\section*{Margin comments: the small-conversion step in the equilibrium ceiling on titanium from TiCl$_4$ and hydrogen}

\paragraph{The line under comment.}
For the reaction
\begin{equation}
\mathrm{TiCl_4(g)+2\,H_2(g)\rightleftharpoons Ti(s)+4\,HCl(g)}
\end{equation}
with excess hydrogen and an HCl-free feed, the equilibrium conversion of TiCl$_4$ is written as
\begin{equation}
X_0=\left[\frac{K\,p_{\mathrm H}^{2}}{256\,p_0^{3}}\right]^{1/4}.
\label{eq:simple}
\end{equation}
Here $p_0$ is the initial TiCl$_4$ pressure and $p_{\mathrm H}$ the hydrogen pressure, both divided by the standard pressure of 1 bar, and $K$ is the dimensionless equilibrium constant. The symbol $X_0$ marks the approximate value; $X$ is the conversion before the small-conversion step is taken.

\paragraph{Premises.}
The gas is ideal and sits in a closed volume at fixed temperature. The deposit is pure solid titanium with activity 1, and the reaction above is the only one admitted. Hydrogen is held at its initial pressure; a later comment checks that step.

\paragraph{Where 256 comes from.}
Each TiCl$_4$ consumed releases four HCl. At conversion $X$ the relative pressures are therefore $p_0(1-X)$ for TiCl$_4$ and $4Xp_0$ for HCl, and mass action gives
\begin{equation}
K=\frac{(4Xp_0)^4}{p_0(1-X)\,p_{\mathrm H}^2}
=\frac{256\,X^4p_0^3}{(1-X)\,p_{\mathrm H}^2}.
\label{eq:mass}
\end{equation}

\paragraph{Why it is a ceiling.}
The right-hand side of \eqref{eq:mass} is the reaction quotient. It rises steadily from zero to infinity as $X$ goes from 0 to 1, so it equals $K$ at one value of $X$. Starting without HCl, net deposition is thermodynamically allowed up to that value and no further.

\paragraph{Where the assumption enters.}
With the definition \eqref{eq:simple}, equation \eqref{eq:mass} becomes
\begin{equation}
X^4=X_0^4\,(1-X).
\label{eq:quartic}
\end{equation}
Setting $1-X$ to 1 gives $X=X_0$. This replacement is the small-conversion assumption: it leaves the TiCl$_4$ pressure at $p_0$ although some of the chloride has been used. Since $1-X<1$ for any positive conversion, $X<X_0$. The short formula errs on the high side.

\paragraph{The first correction.}
Write $X=X_0(1+\delta)$ and insert it in \eqref{eq:quartic}:
\begin{equation}
(1+\delta)^4=1-X_0(1+\delta).
\end{equation}
To first order in $X_0$ this reads $4\delta=-X_0$. Keeping the next order with $\delta=-X_0/4+cX_0^2$ gives $4c+6/16=1/4$, hence $c=-1/32$. Therefore
\begin{equation}
X=X_0\left(1-\frac{X_0}{4}-\frac{X_0^2}{32}+\cdots\right).
\label{eq:corr}
\end{equation}
The first relative correction is $-X_0/4$. The factor $1/4$ is the fourth root acting on the depletion factor $1-X$.

\paragraph{Why dilution works against the assumption.}
Define the pressure at which the short formula reaches 1:
\begin{equation}
p_*=\left(\frac{K\,p_{\mathrm H}^2}{256}\right)^{1/3},
\qquad
X_0=\left(\frac{p_*}{p_0}\right)^{3/4}.
\end{equation}
At fixed $K$ and $p_{\mathrm H}$, lowering $p_0$ raises $X_0$. A dilute feed secures the excess of hydrogen, but it also raises the fraction of chloride consumed. The two premises pull in opposite directions.

\paragraph{Size in the dilute feed.}
Take $p_{\mathrm H}=$ 1, $p_0=$ 10⁻⁴ and an assumed equilibrium constant $K=$ 10⁻¹². The numbers below belong to this model. The short formula gives $X_0=$ 0.2500; the first correction lowers it by 6.25\% to 0.2344. Solving \eqref{eq:quartic} numerically gives $X=$ 0.2339, a reduction of 6.44\%. Two other feeds, with the same $K$ and $p_{\mathrm H}$, show the trend:
\begin{center}
\begin{tabular}{cccc}
$p_0$ & $X_0$ & $X_0-X_0^2/4$ & $X$ from \eqref{eq:quartic}\\ \hline
10⁻³ & 0.04446 & 0.04396 & 0.04396\\
10⁻⁴ & 0.2500 & 0.2344 & 0.2339\\
10⁻⁵ & 1.406 & 0.9117 & 0.8600
\end{tabular}
\end{center}

\paragraph{The last row.}
Here $p_0$ lies below $p_*=$ 1.57 × 10⁻⁵, and the short formula returns a conversion above 1, which the chlorine balance forbids. The premise of small $X_0$ is gone, so the value to use is the root of \eqref{eq:quartic}. That equation also gives the unconverted fraction as
\begin{equation}
1-X=\left(\frac{X}{X_0}\right)^4<\frac{1}{X_0^4},
\end{equation}
so within the model $X$ tends to 1 on further dilution.

$p_0$ runs from 10⁻⁵ to 10⁻³ along the horizontal axis of the plot, which compares the short formula, its first correction and the root of \eqref{eq:quartic} at fixed $p_{\mathrm H}=$ 1 and $K=$ 10⁻¹². The three curves nearly merge at the high-pressure end and separate on dilution. The short formula passes 1 at $p_*$, while the root stays below 1.

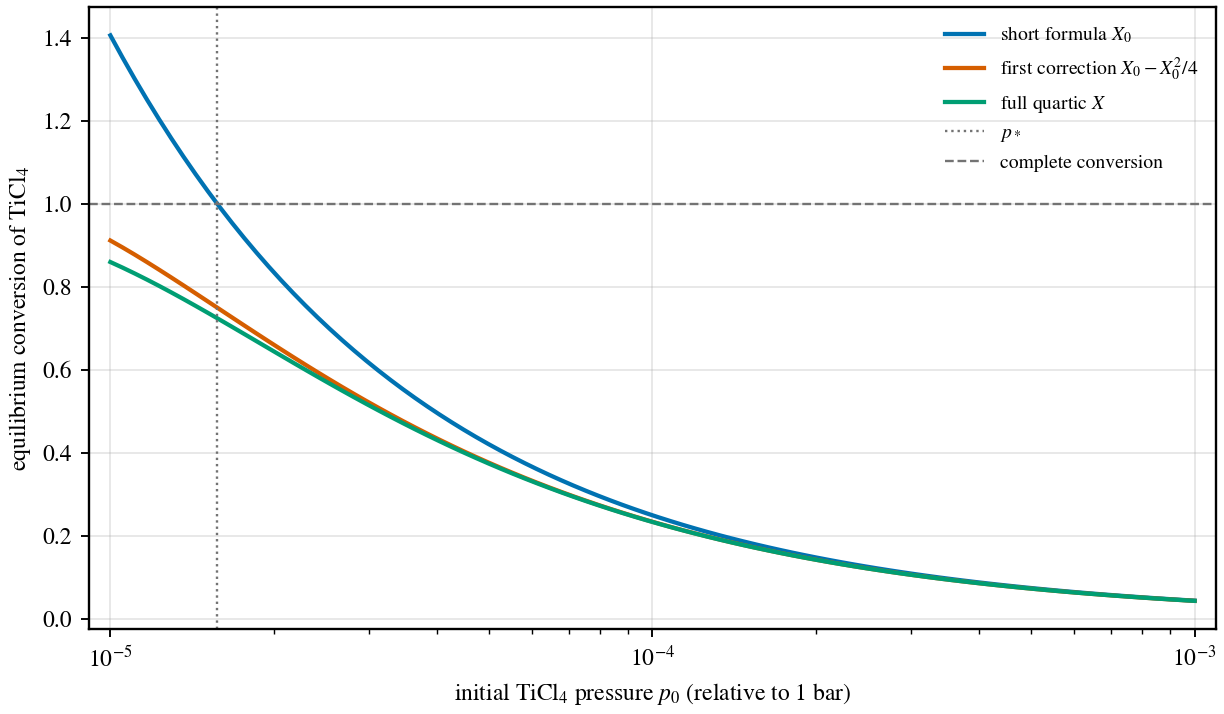

\paragraph{Is hydrogen depletion a rival correction?}
Two H$_2$ are used per TiCl$_4$, so releasing the fixed hydrogen pressure replaces $p_{\mathrm H}$ by $p_{\mathrm H}-2Xp_0$, with $p_{\mathrm H}$ now the initial value. Equation \eqref{eq:quartic} becomes
\begin{equation}
X^4=X_0^4(1-X)\left(1-\frac{2Xp_0}{p_{\mathrm H}}\right)^2,
\end{equation}
and to first order in $X_0$
\begin{equation}
\delta=-\frac{X_0}{4}-\frac{X_0p_0}{p_{\mathrm H}}.
\end{equation}
The hydrogen term is $4p_0/p_{\mathrm H}$ times the chloride term, a ratio of 4.0 × 10⁻⁴ for the feed with $p_0=$ 10⁻⁴. At this dilution the chloride's own depletion sets the first correction.